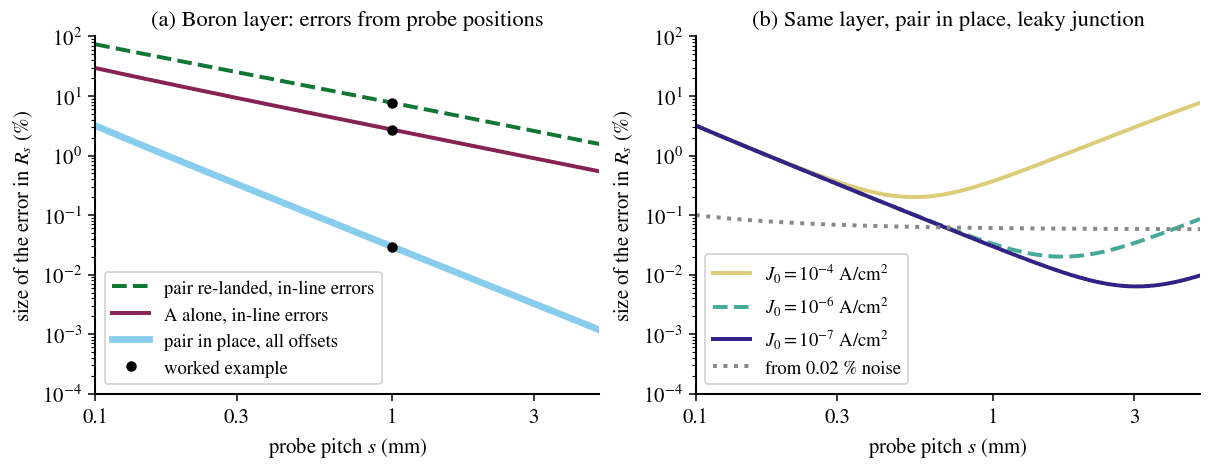

A boron-implanted layer in n-type silicon is followed as the junction beneath it deteriorates. Its sheet resistance $R_s$ is found from two readings by four probes in a row, left in place between readings. Combining the readings cancels errors in the spacings along the row. Small sideways offsets of the probes still matter, and so does current leaking through the junction, whose saturation current density is $J_0$.

The curves are calculated for one fixed set of probe displacements. The junction is treated as a linear leak into an equipotential substrate, which is only a rough description near the current tips.

The layer starts on the teal curve of panel (b), at $J_0=10^{-6}$ A/cm². Its junction then degrades to $10^{-5}$ A/cm², a stage that is not drawn. The probe pitch $s$ is chosen afresh to minimise the combined error from offsets and leakage.

**Where does the new minimum lie?**

**A.** At the same pitch as the teal minimum, with ten times its error.

**B.** At the teal minimum's pitch divided by $\sqrt{10}$, with the same error as before.

**C.** Near 1 mm, with an error about level with the grey dotted curve.

**D.** Near 1 mm, with an error of about 0.11 %, clearly above the grey dotted curve.

**Answer: C**

On the left of panel (b), the coloured curves share a falling branch. This is the offset error, which varies as $s^{-2}$ and does not depend on $J_0$. The rising branches come from leakage. Their size is set by $(s/\lambda)^2$, where $\lambda$ is the distance over which the potential decays in the leaking layer. Since $\lambda^2\propto 1/J_0$, the leakage error varies as $J_0s^2$ while $s\ll\lambda$.

Both effects make $R_s$ come out too low, so their sizes add:

$$E(s)\approx \frac{\alpha}{s^2}+\beta J_0s^2,$$

with $\alpha$ and $\beta$ constant for this layer and these displacements. The minimum falls where the two terms are equal:

$$s_{\min}=\left(\frac{\alpha}{\beta J_0}\right)^{1/4},\qquad E_{\min}=2\sqrt{\alpha\beta J_0}.$$

A tenfold rise in $J_0$ therefore divides the best pitch by $10^{1/4}\approx1.78$ and multiplies the smallest error by $\sqrt{10}\approx3.16$. Apply these factors to the bottom of the teal curve, and the new minimum lands just below 1 mm, close to the dotted curve.

Panel (a) gives a separate check. The lowest black dot marks the offset error alone at 1 mm, about 0.03 %. At the best pitch leakage contributes an equal share, so the total is about 0.06 %.

This stage is a turning point for the layer. The dotted curve is the rms error in $R_s$ caused by 0.02 % noise in each reading. Before this stage, the best pitch leaves noise as the larger error. By the yellow curve, no pitch drawn brings the combined offset and leakage error down to the noise. Averaging repeated readings can reduce independent noise, but it leaves that combined error in place.

**Why the others fail**

- **A** multiplies the whole error by ten, but only the leakage half grows. At the old pitch the total would rise by a factor of $(1+10)/2=5.5$. That pitch is also no longer the best, because the leakage term now outweighs the offset term there.

- **B** keeps $s/\lambda$ fixed, which does preserve the leakage error. The shorter pitch, however, makes the offset error ten times larger. Follow the dark blue curve to that pitch, a little above 0.5 mm: even with very little leakage, the error there is already about 0.1 %.

- **D** has the right pitch but takes the arithmetic mean of the teal and yellow minimum errors. Because $E_{\min}\propto\sqrt{J_0}$, equal factors in $J_0$ give equal factors in error. The new minimum is therefore at their geometric mean, halfway between them in height on the logarithmic axis.